# Bending of a released graded SiGe film: the assumption of linear kinematics

A free film with uniform biaxial modulus $M$, thickness $h$ and stress-free strain $g(z)$ bends with curvature

$$\kappa_0=\frac{12}{h^3}\int_0^h g(z)\left(z-\frac h2\right)dz .\tag{1}$$

A linear $g(z)$ leaves no stress, and the stored energy comes from the nonlinear part of $g$. These statements assume linear kinematics: strain is taken as linear in the displacements. Below, that assumption is located in the derivation and dropped. The first correction lowers the curvature, depends on the lateral size of the film, and puts stress into a linearly graded film.

## 1. Premises and conventions

- The film is a disc of radius $R$ with no external load. Its normal is [001]. The axes $x$, $y$ lie along [100], [010], and $r$, $\theta$ are polar coordinates about the centre.
- The height $z$ runs from $0$ to $h$, and $\zeta=z-h/2$. Indices $i,j$ run over $x,y$, repeated indices are summed, and a comma denotes a derivative. $\mathbf I$ is the in-plane unit tensor and $\langle\cdot\rangle$ the mean over the area of the disc. Tension is positive.
- The film is coherent. Strains are measured from one reference lattice constant $a_{\rm ref}$. Material with free lattice constant $a(z)$ has the isotropic stress-free strain $g(z)=a(z)/a_{\rm ref}-1$.
- The material is linearly elastic and cubic, with uniform $C_{11}$, $C_{12}$, $C_{44}$.
- The film is a thin plate, $h\ll R$: $\sigma_{zz}=0$, normals to the midplane stay normal, and edge conditions apply to resultants over the thickness.
- Strains and squared slopes are small compared with 1.

Let $\boldsymbol\gamma=\boldsymbol\varepsilon-g\mathbf I$ be the in-plane elastic strain. The condition $\sigma_{zz}=0$ fixes the normal elastic strain at $-(C_{12}/C_{11})(\gamma_{xx}+\gamma_{yy})$. Hooke's law becomes $\boldsymbol\sigma=\mathsf Q\boldsymbol\gamma$, with

$$\sigma_{xx}=Q_{11}\gamma_{xx}+Q_{12}\gamma_{yy},\qquad \sigma_{yy}=Q_{12}\gamma_{xx}+Q_{11}\gamma_{yy},\qquad \sigma_{xy}=2C_{44}\gamma_{xy},$$

where $Q_{11}=C_{11}-C_{12}^2/C_{11}$ and $Q_{12}=C_{12}-C_{12}^2/C_{11}$. The energy density is $W(\boldsymbol\gamma)=\tfrac12\sigma_{ij}\gamma_{ij}$, a positive definite form. An equibiaxial strain $\gamma\mathbf I$ gives the stress $M\gamma\mathbf I$ and $W=M\gamma^2$, with

$$M=Q_{11}+Q_{12}=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .\tag{2}$$

The inverse law is $\gamma_{xx}=S_{11}\sigma_{xx}+S_{12}\sigma_{yy}$, likewise for $\gamma_{yy}$, and $2\gamma_{xy}=S_{44}\sigma_{xy}$. The compliances obey

$$S_{11}+S_{12}=\frac1M,\qquad S_{11}-S_{12}=\frac1{C_{11}-C_{12}},\qquad S_{44}=\frac1{C_{44}} .\tag{3}$$

## 2. Where the assumption enters

Let the midplane move by $u_i(x,y)$ in the plane and by $w(x,y)$ along $z$. Since normals stay normal, the strain is linear in $\zeta$:

$$\varepsilon_{ij}=e_{ij}+\zeta k_{ij},\qquad k_{ij}=-w_{,ij}.$$

Here $\mathbf e$ is the midplane strain and $\mathbf k$ the curvature tensor. Positive curvature makes the face $z=h$ convex.

Split the stress-free strain into its mean, its linear part and a remainder:

$$g(z)=\bar g+\kappa_0\zeta+g_n(z),\qquad \int_0^h g_n\,dz=0,\qquad \int_0^h g_n\,\zeta\,dz=0 .$$

Multiplying by $\zeta$ and integrating, with $\int_0^h\zeta^2dz=h^3/12$, shows that the coefficient $\kappa_0$ is the expression (1). So far it is a property of $g$ and says nothing about shape.

The stress has three parts:

$$\boldsymbol\sigma=\mathbf s+\zeta\,\mathsf Q(\mathbf k-\kappa_0\mathbf I)-Mg_n\mathbf I,\qquad \mathbf s=\mathsf Q(\mathbf e-\bar g\mathbf I).\tag{4}$$

They are the membrane stress $\mathbf s$, the bending stress, and the stress of the nonlinear grading. The functions $1$, $\zeta$ and $g_n$ are orthogonal over the thickness, so the energy per unit area has no cross terms:

$$U=h\,\langle W(\mathbf e-\bar g\mathbf I)\rangle+\frac{h^3}{12}\langle W(\mathbf k-\kappa_0\mathbf I)\rangle+U_n,\qquad U_n=M\int_0^h g_n^2\,dz .\tag{5}$$

The first two terms are non-negative. They vanish for

$$\mathbf e=\bar g\mathbf I,\qquad \mathbf k=\kappa_0\mathbf I .\tag{6}$$

This state has curvature $\kappa_0$, stress $-Mg_n$ and energy $U_n$, which is the result stated at the top.

**The assumption enters at (6).** Both conditions must be met by one displacement field. In linear kinematics $e_{ij}=\tfrac12(u_{i,j}+u_{j,i})$ does not contain $w$, so $\mathbf e$ and $\mathbf k$ are independent. The field

$$u_i=\bar g\,x_i,\qquad w_0=-\tfrac12\kappa_0r^2$$

then satisfies (6) for any $R$. Equations (4) and (5) were obtained without this assumption and remain in force.

## 3. Dropping the assumption

A midplane element $dx$ acquires the squared length $[(1+u_{x,x})^2+u_{y,x}^2+w_{,x}^2]\,dx^2$. Tilting it therefore stretches it, at second order in the slope. Keep the terms linear in the gradients of $u_i$ and quadratic in those of $w$. This is Föppl–von Kármán kinematics:

$$e_{ij}=\tfrac12(u_{i,j}+u_{j,i})+\tfrac12w_{,i}w_{,j}.\tag{7}$$

Differentiate twice to eliminate $u_i$. The third derivatives of $w$ cancel, leaving the compatibility condition

$$e_{xx,yy}+e_{yy,xx}-2e_{xy,xy}=-K,\qquad K=w_{,xx}w_{,yy}-w_{,xy}^2=\det\mathbf k .\tag{8}$$

$K$ is the Gaussian curvature of the midplane.

The first condition of (6) makes the left side of (8) zero. The second makes $K=\kappa_0^2$. They contradict each other unless $\kappa_0=0$. Hence **a film with $\kappa_0\neq0$ has no stress-free state, even if $g$ is linear**. It must stretch, or depart from the curvature $\kappa_0\mathbf I$, or both.

To find the parameter that sets the balance, measure $x$ and $y$ in units of $R$, $w$ in units of $\kappa_0R^2$, and $u_i-\bar gx_i$ in units of $\kappa_0^2R^3$. By (7), $\mathbf e-\bar g\mathbf I$ then scales as $\kappa_0^2R^2$. The membrane term of (5) scales as $Mh\kappa_0^4R^4$ and the bending term as $Mh^3\kappa_0^2$. Their ratio is

$$\left(\frac{\kappa_0R^2}{h}\right)^2 .$$

We take the solution that joins $w_0$ as this ratio tends to zero, and expand in it. To leading order the shape is $w_0$. That shape fixes the membrane stress, and the membrane stress fixes the first change of shape.

## 4. Membrane stress

Stationarity of (5) with respect to $u_i$ gives $s_{ij,j}=0$ in the disc and zero traction on the rim. The first condition is met by an Airy function $\phi$:

$$s_{xx}=\phi_{,yy},\qquad s_{yy}=\phi_{,xx},\qquad s_{xy}=-\phi_{,xy}.$$

The second is met by $\phi=\partial_r\phi=0$ at $r=R$. Insert the inverse Hooke law in (8) and put $K=\kappa_0^2$:

$$S_{11}(\phi_{,xxxx}+\phi_{,yyyy})+(2S_{12}+S_{44})\,\phi_{,xxyy}=-\kappa_0^2 .$$

Try $\phi=\Phi\,(R^2-r^2)^2$ with constant $\Phi$, which satisfies both edge conditions. Its fourth derivatives are constants: $\phi_{,xxxx}=\phi_{,yyyy}=24\Phi$ and $\phi_{,xxyy}=8\Phi$. The equation reduces to $8\Phi\,(6S_{11}+2S_{12}+S_{44})=-\kappa_0^2$, so

$$\phi=-\frac{Y\kappa_0^2}{64}(R^2-r^2)^2 .\tag{9}$$

The stretching modulus $Y$ follows from (3):

$$\frac1Y=\frac{6S_{11}+2S_{12}+S_{44}}{8}=\frac1{2M}+\frac1{4(C_{11}-C_{12})}+\frac1{8C_{44}} .\tag{10}$$

The function (9) is axisymmetric although the crystal is cubic. Its stresses, $s_{rr}=\phi'/r$ and $s_{\theta\theta}=\phi''$ with primes for $d/dr$, are

$$s_{rr}=\frac{Y\kappa_0^2}{16}(R^2-r^2),\qquad s_{\theta\theta}=\frac{Y\kappa_0^2}{16}(R^2-3r^2).\tag{11}$$

- The centre is in equibiaxial tension, $s_0=Y\kappa_0^2R^2/16$.
- The hoop stress changes sign at $r=R/\sqrt3$ and reaches $-2s_0$ at the rim.
- The stress is even in $\kappa_0$, so reversing the grading leaves it unchanged.

## 5. First correction to the curvature

The corrected curvature may vary over the disc. Define its mean by

$$\bar\kappa=\tfrac12\langle k_{xx}+k_{yy}\rangle .$$

By the divergence theorem, $\bar\kappa R$ is the slope $-\partial_rw$ averaged around the rim.

One variation of the energy determines $\bar\kappa$. Replace $w$ by $w-\tfrac12\lambda r^2$ at fixed $u_i$. Then $\mathbf k$ changes by $\lambda\mathbf I$. By (7), $e_{ij}$ changes by $-\tfrac12\lambda(w_{,i}x_j+w_{,j}x_i)$ to first order in $\lambda$. In equilibrium $dU/d\lambda=0$ at $\lambda=0$:

$$\frac{Mh^3}{6}(\bar\kappa-\kappa_0)=h\,\langle s_{ij}\,w_{,i}\,x_j\rangle .\tag{12}$$

The left side contains $M$ and no other modulus, because the trace of $\mathsf Q(\mathbf k-\kappa_0\mathbf I)$ is $M(k_{xx}+k_{yy}-2\kappa_0)$.

To leading order, put $w_{,i}=-\kappa_0x_i$ on the right and use (11):

$$\langle s_{ij}w_{,i}x_j\rangle=-\kappa_0\langle r^2s_{rr}\rangle=-\frac{Y\kappa_0^3}{16}\,\frac{2}{R^2}\int_0^R(R^2-r^2)\,r^3dr=-\frac{Y\kappa_0^3R^4}{96}.$$

Therefore

$$\boxed{\;\bar\kappa=\kappa_0\left[1-\eta+O(\eta^2)\right],\qquad \eta=\frac{Y}{16M}\left(\frac{\kappa_0R^2}{h}\right)^2\;}\tag{13}$$

The correction lowers the magnitude of the curvature for either sign of $\kappa_0$, and it grows as $R^4$. Let $d=\kappa_0R^2/2$ be the depth of the uncorrected cap, and $\Delta g=\kappa_0h$ the change of the linear part of $g$ across the film. Then

$$\eta=\frac{Y}{4M}\left(\frac dh\right)^2=\left(\frac R{R_*}\right)^4,\qquad R_*=\frac{2h}{\sqrt{|\Delta g|}}\left(\frac MY\right)^{1/4}.\tag{14}$$

The test for the curvature (1) is thus the depth of the cap compared with the thickness. A small rim slope $\kappa_0R$ is not sufficient, because $\eta$ contains its square multiplied by $(R/h)^2$.

The lost curvature leaves a bending stress. By (4), the area mean of half its trace is

$$\bar\sigma_b(\zeta)=M(\bar\kappa-\kappa_0)\,\zeta=-\eta M\kappa_0\zeta .\tag{15}$$

For $\kappa_0>0$ it compresses the face $z=h$ and stretches the face $z=0$.

## 6. Stored energy

The membrane term of (5) is $U_m=\tfrac12h\langle s_{ij}(e_{ij}-\bar g\delta_{ij})\rangle$. Write $s_{ij}$ through $\phi$ and integrate by parts twice. The edge terms vanish, and (8) gives $U_m=-\tfrac12h\langle\phi K\rangle$. With (9), $K=\kappa_0^2$ and $\langle(R^2-r^2)^2\rangle=R^4/3$,

$$U_m=\frac{Yh\kappa_0^4R^4}{384}=\frac\eta2\,U_f,\qquad U_f=\frac{Mh^3\kappa_0^2}{12}.\tag{16}$$

$U_f$ is the bending term of (5) for a film held flat, $\mathbf k=0$.

The change of shape is of relative order $\eta$. It enters the bending term quadratically, and it changes $U_m$ by a relative amount of order $\eta$. Both contributions are of order $\eta^2U_f$, so

$$U=U_n+U_f\left[\frac\eta2+O(\eta^2)\right].\tag{17}$$

In linear kinematics bending releases all of $U_f$. At first order the fraction $\eta/2$ stays in the film. The term $U_n$ and the stress $-Mg_n$ are unchanged, since neither contains the displacements.

## 7. Radial profile and the next term

Equations (11) to (17) hold for the cubic crystal. For the profile and the second-order term we assume a simpler model: an isotropic plate with the same $M$ and $Y$, and hence the same $\eta$. Its Young's modulus is $Y$, its Poisson ratio is $\nu=1-Y/M$, and its bending stiffness is $D=Mh^3/[12(1+\nu)]$.

Take an axisymmetric shape with slope $\beta(r)=-w'$ and radial displacement $u(r)$. The principal curvatures are $\beta'$ and $\beta/r$. The midplane strains are $e_{rr}=u'+\beta^2/2$ and $e_{\theta\theta}=u/r$. The bending moments per unit length are

$$m_r=D\left[\beta'+\nu\frac\beta r-(1+\nu)\kappa_0\right],\qquad m_\theta=D\left[\frac\beta r+\nu\beta'-(1+\nu)\kappa_0\right].$$

Varying $\beta$ in (5) gives $(rm_r)'-m_\theta=hrs_{rr}\beta$, with $m_r=0$ at the rim. Varying $u$ gives $s_{\theta\theta}=(rs_{rr})'$, with $s_{rr}=0$ at the rim. Eliminating $u$ from the strains gives $(re_{\theta\theta})'-e_{rr}=-\beta^2/2$.

Put $\rho=r/R$, $\beta=\kappa_0R\,b(\rho)$ and $s_{rr}=s_0\,p(\rho)$. With primes now for $d/d\rho$, and with $b/\rho$ and $p$ finite at the centre,

$$b''+\frac{b'}\rho-\frac b{\rho^2}=12(1+\nu)\,\eta\,p\,b,\qquad b'(1)+\nu b(1)=1+\nu,\tag{18}$$

$$\rho^2p''+3\rho p'=-8b^2,\qquad p(1)=0 .\tag{19}$$

Expand $b=b_0+\eta b_1+\dots$ and $p=p_0+\eta p_1+\dots$. The lowest order is $b_0=\rho$ and $p_0=1-\rho^2$, which reproduces (11).

**First order in the shape.** The source in (18) is $12(1+\nu)(\rho-\rho^3)$. The operator on the left turns $\rho^n$ into $(n^2-1)\rho^{n-2}$, and the edge condition fixes the term linear in $\rho$:

$$b_1=-(2+\nu)\rho+\frac{1+\nu}{2}\,(3\rho^3-\rho^5).\tag{20}$$

Since $\bar\kappa/\kappa_0=b(1)$ and $b_1(1)=-1$, this confirms (13) by a second route. The cap is no longer spherical:

- at the centre both curvatures are $\kappa_0[1-(2+\nu)\eta]$;
- at the rim the hoop curvature is $\kappa_0(1-\eta)$ and the radial curvature is $\kappa_0(1+\nu\eta)$.

**First order in the stress.** The source in (19) is $-16\rho b_1$, and the operator turns $\rho^n$ into $n(n+2)\rho^n$:

$$p_1=-2(2+\nu)(1-\rho^2)+(1+\nu)(1-\rho^4)-\frac{1+\nu}{6}(1-\rho^6).\tag{21}$$

The stress at the centre is multiplied by $1-(19+7\nu)\eta/6$. The hoop stress at the rim, $s_0p'(1)$, is multiplied by $1-(5+\nu)\eta/2$.

**Second order in the mean curvature.** Multiply (18) by $\rho^2$ and integrate from $0$ to $1$. The left side gives $b'(1)-b(1)$, which equals $(1+\nu)[1-b(1)]$ by the edge condition. Thus

$$b(1)=1-12\eta\int_0^1\rho^2\,p\,b\;d\rho .$$

The part of the integral that is linear in $\eta$ is

$$\int_0^1\rho^2(p_0b_1+p_1b_0)\,d\rho=-\frac{2+\nu}{4}+\frac{3(1+\nu)}{20},$$

so that

$$\frac{\bar\kappa}{\kappa_0}=1-\eta+\frac{21+6\nu}{5}\,\eta^2+O(\eta^3).\tag{22}$$

In this model the next term is $(21+6\nu)\eta/5$ times the first correction. Stopping at (13) requires that ratio to be small.

## 8. Size of the correction in a graded Ge-rich film

**Model film.** The thickness is $h$ = 150 nm. The Ge fraction $X$ rises linearly from $X_0$ = 0.8 at $z=0$ to 1 at $z=h$, so the film runs from Si$_{0.2}$Ge$_{0.8}$ to Ge. Write $\Delta X=1-X_0$. With Ge as the reference lattice, assume

$$g=-f(1-X)-cX(1-X),$$

with an assumed misfit $f$ = 0.04 and an assumed bowing parameter $c$ = 0.005. Assume also that the whole film has the elastic constants of Ge: $C_{11}$ = 129 GPa, $C_{12}$ = 48 GPa and $C_{44}$ = 67 GPa (compiled values, Råsander 2015). The numbers below belong to this model.

Equations (2) and (10) give $M$ = 141 GPa and $Y$ = 118 GPa. The isotropic plate of section 7 has $\nu$ = 0.166.

**In linear kinematics.** The strain $g$ is quadratic in $z$, and its parts are

$$\Delta g=\Delta X\,(f+cX_0),\qquad g_n=c\,\Delta X^2\left(\frac{\zeta^2}{h^2}-\frac1{12}\right),\qquad U_n=\frac{Mh\,c^2\Delta X^4}{180}.$$

Here $\Delta g$ = 0.880 %. The radius of curvature is $1/\kappa_0$ = 17.0 µm, with the Ge face convex. The residual stress on both faces is $-Mc\,\Delta X^2/6$ = −4.71 MPa. The stored energy is $U_n$ = 0.00471 mJ/m², against $U_f$ = 137 mJ/m² released by bending. None of these depends on $R$.

**With the first correction.** Equation (14) gives $R_*$ = 3.35 µm. The correction $\eta$ reaches 1 % at $R$ = 1.06 µm. The table gives $\eta$ from (13), the second-order term of (22), and the leading-order stress at the centre from (11).

| $R$ (µm) | $h/R$ | rim slope $\kappa_0R$ | $d/h$ | $\eta$ (%) | next term (%) | $s_0$ (MPa) |
|---|---|---|---|---|---|---|
| 1 | 0.15 | 0.059 | 0.20 | 0.80 | 0.028 | 25.3 |
| 1.5 | 0.10 | 0.088 | 0.44 | 4.0 | 0.72 | 57.0 |
| 2 | 0.075 | 0.12 | 0.78 | 13 | 7.2 | 101 |

Take the disc with $R$ = 1.5 µm.

- **Curvature.** The mean curvature falls below (1) by 4.0 % at first order. In the isotropic model the second-order term gives back 0.72 % of $\kappa_0$, and the first-order loss at the centre is 8.7 %.
- **Membrane stress.** At leading order it is 57.0 MPa at the centre, and the hoop stress at the rim is −114 MPa. In the isotropic model the next order reduces these magnitudes by 14 % and 10 %. The leading-order rim stress is 24 times the face stress that linear kinematics retains.
- **Bending stress.** Equation (15) gives a mean of −25.1 MPa on the Ge face, and the opposite value on the other face.
- **Energy.** Equation (16) gives $U_m$ = 2.76 mJ/m². This is 2.0 % of $U_f$, and 590 times $U_n$.

For this disc the first correction changes the mean curvature by less than a twentieth. It changes the largest residual stress by more than a factor of ten and the stored energy by more than a factor of a hundred. Most of that energy comes from the linear part of the grading.

**Range.** The correction (13) rests on a coherent film with uniform elastic constants, $h\ll R$, small strains, $(\kappa_0R)^2\ll1$ and $\eta\ll1$. In the isotropic model the ratio of the next term to the first correction is 0.18 at $R$ = 1.5 µm, and it reaches 1 at $R$ = 2.31 µm. The squared rim slope at that radius is 0.018. As the disc is made larger, the condition on $\eta$ therefore fails while the slopes are still small.

Comparing the first correction (13) with the second-order result (22) sets this range, and the figure shows both as $\bar\kappa/\kappa_0$ against $R$ for the model film, with $h$ = 150 nm, $\Delta g$ = 0.880 % and $\nu$ = 0.166. Up to $R$ = 1.06 µm both stay within 1 % of the value from linear kinematics; beyond it they fall, at first together, and then separate. The second-order curve turns upward and returns to 1 at $R$ = 2.31 µm, which marks the failure of the truncated series and should not be read as a recovery of the curvature.

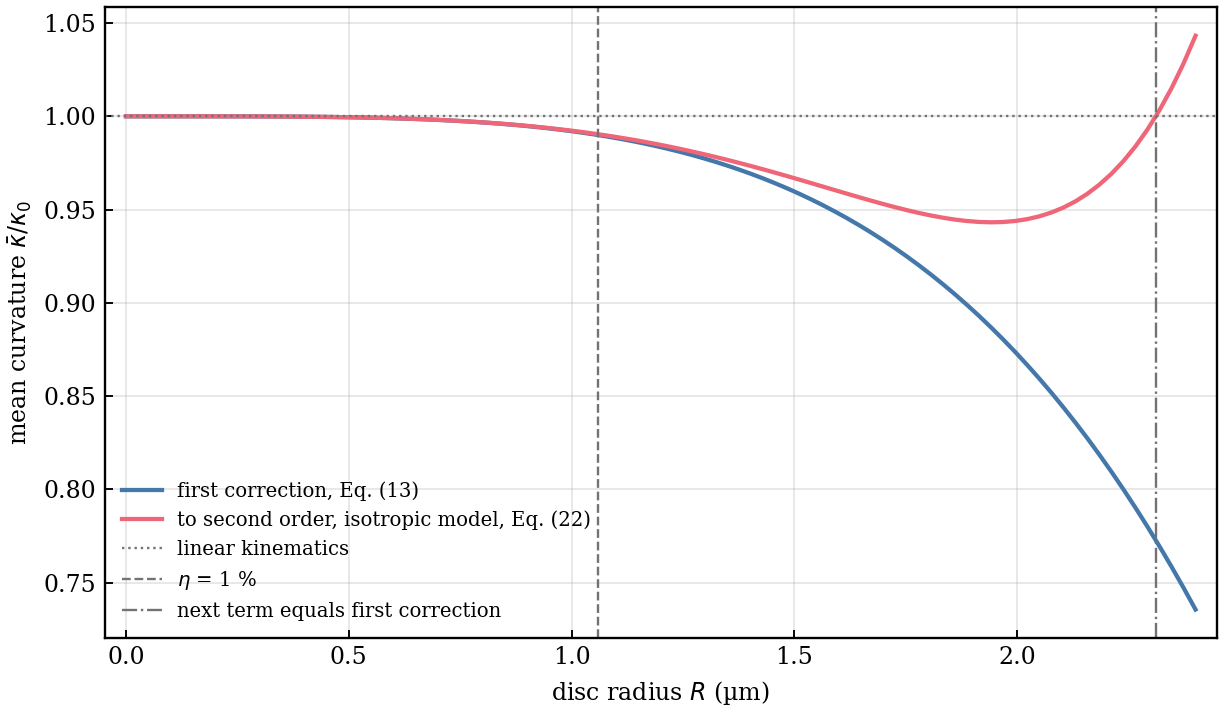

